# Strain-stabilised surface alloys of bulk-immiscible metals

Two metals A and B that separate in a free crystal can form a mixed layer when a substrate fixes the distances between their atoms. This page derives the condition for a layer with harmonic bonds:

$$
0<w<\frac{k\,(b_{AA}-b_{BB})^2}{4}.
$$

Here $w$ is the chemical cost of unlike bonds, $k$ is the spring constant of a bond, and $b_{AA}$, $b_{BB}$ are the natural lengths of the like bonds. The left inequality makes the metals immiscible in the free crystal at zero temperature. The right one makes them mix in the pinned layer.

## Premises and conventions

1. **Sites.** The layer has $N$ sites, each with $z$ nearest neighbours in the layer, so it has $N_b=zN/2$ bonds. A fraction $x$ of the sites holds A and the rest holds B. All atoms stay in the layer.
2. **Pinning.** Every atom sits on its substrate site. All nearest-neighbour distances in the layer equal the substrate spacing $a$.
3. **Bond energy.** A bond between species $i$ and $j$ has the energy
$$
\phi_{ij}=e_{ij}+\tfrac12 k\,(a-b_{ij})^2 ,
$$
where $e_{ij}$ is its energy at the natural length $b_{ij}$. The spring constant $k$ is the same for all bonds.
4. **Unlike bonds.** Their natural length is the mean, $b_{AB}=(b_{AA}+b_{BB})/2$.
5. **Adhesion.** The energy that binds an atom to the substrate depends on the species of that atom and not on its neighbours in the layer.
6. **Chemical parameter.** We define
$$
w=2e_{AB}-e_{AA}-e_{BB}.
$$
This is the energy needed to turn one AA bond and one BB bond into two AB bonds, each bond being at its natural length. A positive $w$ disfavours mixing.

We write $\Delta=b_{AA}-b_{BB}$. The reference state is the separated layer: large domains of pure A and pure B on the same substrate sites. As the domains grow, the fraction of bonds that cross domain boundaries tends to zero. Vibrational energy is left out of the model.

## Step 1: count the bonds

Let $p_{AA}$, $p_{BB}$ and $p_{AB}$ be the fractions of the bonds that are AA, BB and AB. The A atoms have $zNx$ bond ends. Each AA bond uses two of them and each AB bond uses one, so

$$
zNx=N_b\,(2p_{AA}+p_{AB}).
$$

Division by $2N_b=zN$ gives the first relation below. The same count for B gives the second:

$$
p_{AA}=x-\tfrac12 p_{AB},\qquad p_{BB}=1-x-\tfrac12 p_{AB}.
$$

The energy per bond, without adhesion, is therefore

$$
p_{AA}\phi_{AA}+p_{BB}\phi_{BB}+p_{AB}\phi_{AB}
= x\phi_{AA}+(1-x)\phi_{BB}+\tfrac12 p_{AB}\,w_{\rm eff},
$$

with

$$
w_{\rm eff}=2\phi_{AB}-\phi_{AA}-\phi_{BB}.
$$

The first two terms on the right are the energy of the separated layer. By premise 5 the adhesion energy depends on $x$ alone, so it cancels in the difference between two arrangements of the same composition. The mixing energy per bond is

$$
\varepsilon_{\rm mix}=\tfrac12\,p_{AB}\,w_{\rm eff}. \tag{1}
$$

No assumption of randomness has entered: (1) holds for every arrangement of the atoms on the sites.

## Step 2: evaluate the effective parameter

Inserting the bond energies gives

$$
w_{\rm eff}=w+\tfrac12 k\left[\,2(a-b_{AB})^2-(a-b_{AA})^2-(a-b_{BB})^2\right].
$$

Let $u=a-b_{AB}$. Premise 4 gives $a-b_{AA}=u-\Delta/2$ and $a-b_{BB}=u+\Delta/2$. The bracket becomes

$$
2u^2-\left(u-\tfrac{\Delta}{2}\right)^2-\left(u+\tfrac{\Delta}{2}\right)^2=-\frac{\Delta^2}{2}.
$$

The terms in $u^2$ cancel, and so do the terms linear in $u$. Hence

$$
w_{\rm eff}=w-\frac{k\Delta^2}{4}. \tag{2}
$$

The substrate spacing $a$ has dropped out. The strain energy of the layer depends on $a$, but the difference in strain energy between the mixed and the separated layer of the same composition does not.

## Step 3: random mixing

If the sites are occupied at random, a bond has A at one end and B at the other with probability $p_{AB}=2x(1-x)$. Equations (1) and (2) then give

$$
\varepsilon_{\rm mix}=w\,x(1-x)-\frac{k\Delta^2}{4}\,x(1-x). \tag{3}
$$

The first term is the chemical cost per bond and the second is the elastic gain per bond. Both have the same dependence on composition, so their balance does not depend on $x$.

## Step 4: the criterion at zero temperature

By (1), the sign of $w_{\rm eff}$ decides between mixing and separation:

- If $w_{\rm eff}>0$, every arrangement has $\varepsilon_{\rm mix}\ge 0$, and the separated layer has the lowest energy.
- If $w_{\rm eff}<0$, every arrangement with a nonzero fraction of AB bonds lies below the separated layer. The lowest energy belongs to the arrangement with the most AB bonds.

The pinned layer therefore mixes when

$$
w<\frac{k\Delta^2}{4}. \tag{4}
$$

## Step 5: the same bonds in a free crystal

Now remove the pinning and keep $k$, $b_{ij}$ and $w$. The separated state consists of two free pieces, pure A and pure B. Each piece takes its own natural bond length, so its elastic energy is zero.

For a mixed crystal with the same bond network, the count of Step 1 gives the chemical energy $\tfrac12p_{AB}w$ per bond relative to the two pieces. The springs add an energy that is a sum of squares and cannot be negative. For $w>0$, every arrangement with a nonzero fraction of AB bonds thus lies above the separated state. The metals are immiscible in the free crystal at zero temperature, which together with (4) gives the window stated at the top.

The elastic cost of the free random mixture can be bounded from above. Suppose first that all bonds have one common length $a$, which is free to adjust. The natural length of a bond is the mean of two independent end values, each equal to $b_{AA}$ with probability $x$ or to $b_{BB}$ with probability $1-x$. Its mean is $\bar b=xb_{AA}+(1-x)b_{BB}$. One end value has the variance $x(1-x)\Delta^2$, so the mean of two has half of that. The elastic energy per bond is

$$
\tfrac12k\left[(a-\bar b)^2+\tfrac12x(1-x)\Delta^2\right].
$$

It is smallest at $a=\bar b$, where it equals $+\tfrac14k\Delta^2x(1-x)$. This has the size of the elastic term in (3) and the opposite sign. Letting the atoms leave the uniform lattice can lower this energy, but not below zero. The mixing energy per bond of the free random crystal therefore lies between $w\,x(1-x)$ and $(w+k\Delta^2/4)\,x(1-x)$.

The sign changes because the reference state changes. Free pure pieces have no strain to lose, whereas pinned pure domains do.

## Step 6: finite temperature

Take random occupation at uniform composition, which is the mean-field premise. The free energy of mixing per site is

$$
f(x)=\frac z2\,w_{\rm eff}\,x(1-x)+k_BT\left[x\ln x+(1-x)\ln(1-x)\right],
$$

and its second derivative is

$$
f''(x)=\frac{k_BT}{x(1-x)}-z\,w_{\rm eff}.
$$

For $w_{\rm eff}\le0$ and $T>0$ this is positive at every composition between 0 and 1. The function is then convex, and splitting into two compositions cannot lower the free energy. Condition (4) thus ensures mixing at every temperature within this approximation.

For $w_{\rm eff}>0$, the smallest value of $f''$ occurs at $x=1/2$ and equals $4k_BT-zw_{\rm eff}$. The layer then mixes at all compositions above $T_c=zw_{\rm eff}/(4k_B)$.

## Step 7: unequal springs

If the like bonds have different constants $k_{AA}$ and $k_{BB}$, the spacing $a$ no longer cancels in general. Take a substrate of metal B, so that $a=b_{BB}$, and set $k_{AB}=(k_{AA}+k_{BB})/2$. The BB bonds are unstrained, the AB bonds are strained by $\Delta/2$ in magnitude, and the AA bonds by $\Delta$. Step 1 still applies, with

$$
w_{\rm eff}=w+\frac{k_{AB}\Delta^2}{4}-\frac{k_{AA}\Delta^2}{2}
=w-\frac{(3k_{AA}-k_{BB})\Delta^2}{8}. \tag{5}
$$

For $k_{AA}=k_{BB}=k$ this returns (2).

## Step 8: a spring constant from the bulk modulus

Consider an fcc crystal held together by nearest-neighbour springs at their natural length $b$. Each atom has 12 neighbours and hence 6 bonds, and its volume is $V=b^3/\sqrt2$. Under uniform dilation to the bond length $(\sqrt2V)^{1/3}$, the elastic energy per atom is

$$
E(V)=3k\left[(\sqrt2\,V)^{1/3}-b\right]^2 .
$$

The bulk modulus is $B=V\,d^2E/dV^2$ at the natural volume, which gives

$$
B=\frac{2\sqrt2\,k}{3b},\qquad k=\frac{3bB}{2\sqrt2}. \tag{6}
$$

For a cubic crystal, $B=(C_{11}+2C_{12})/3$.

## Illustration: Au in the top layer of Ni(111) and Ni(110)

Let A be Au and B be Ni. The compiled room-temperature elastic constants listed by Blaschke are:

| Metal | $C_{11}$ (GPa) | $C_{12}$ (GPa) |
|---|---|---|
| Au | 192.44 | 162.98 |
| Ni | 248.1 | 154.9 |

The model uses assumed natural lengths of 0.29 nm for Au–Au and 0.25 nm for Ni–Ni, and an assumed chemical parameter $w$ of 60 meV. The in-layer springs are assumed to follow from the bulk through (6).

**Springs.** The bulk moduli are 173 GPa for Au and 186 GPa for Ni. Equation (6) turns them into 53.2 N/m and 49.3 N/m. For the model with a single spring constant we take their mean, 51.2 N/m.

**Criterion.** The elastic threshold $k\Delta^2/4$ is 128 meV. It exceeds the assumed $w$, so (4) is met, and $w_{\rm eff}$ is −67.9 meV. With the two separate spring constants, (5) gives −77.5 meV, which is also negative.

The chemical parameter $w$ is plotted against the difference $\Delta$ of the natural lengths, with the single spring constant held at 51.2 N/m. Between zero and the threshold curve, the metals separate in the free crystal at zero temperature but mix in the pinned layer; above the curve, they separate in both at zero temperature. The point for the Au–Ni model pair, at a $\Delta$ of 0.04 nm and a $w$ of 60 meV, lies below the curve.

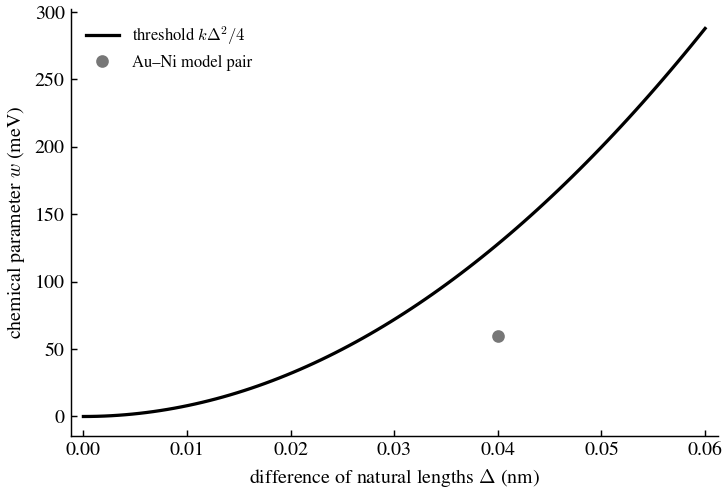

**Mixing energy.** On Ni(111) each site has $z=6$ nearest neighbours in the layer. On Ni(110) it has $z=2$, both along the close-packed row. For a random layer with an Au fraction of 0.3, equation (3) and the $z/2$ bonds per site give:

| Quantity (single spring constant) | Value (meV) |
|---|---|
| Mixing energy per bond, pinned layer | −14.3 |
| Mixing energy per site, Ni(111) | −42.8 |
| Mixing energy per site, Ni(110) | −14.3 |
| Lower bound per bond, free crystal | 12.6 |
| Upper bound per bond, free crystal | 39.5 |

The model pair is immiscible in the free crystal at zero temperature and mixes in the pinned top layer of both faces.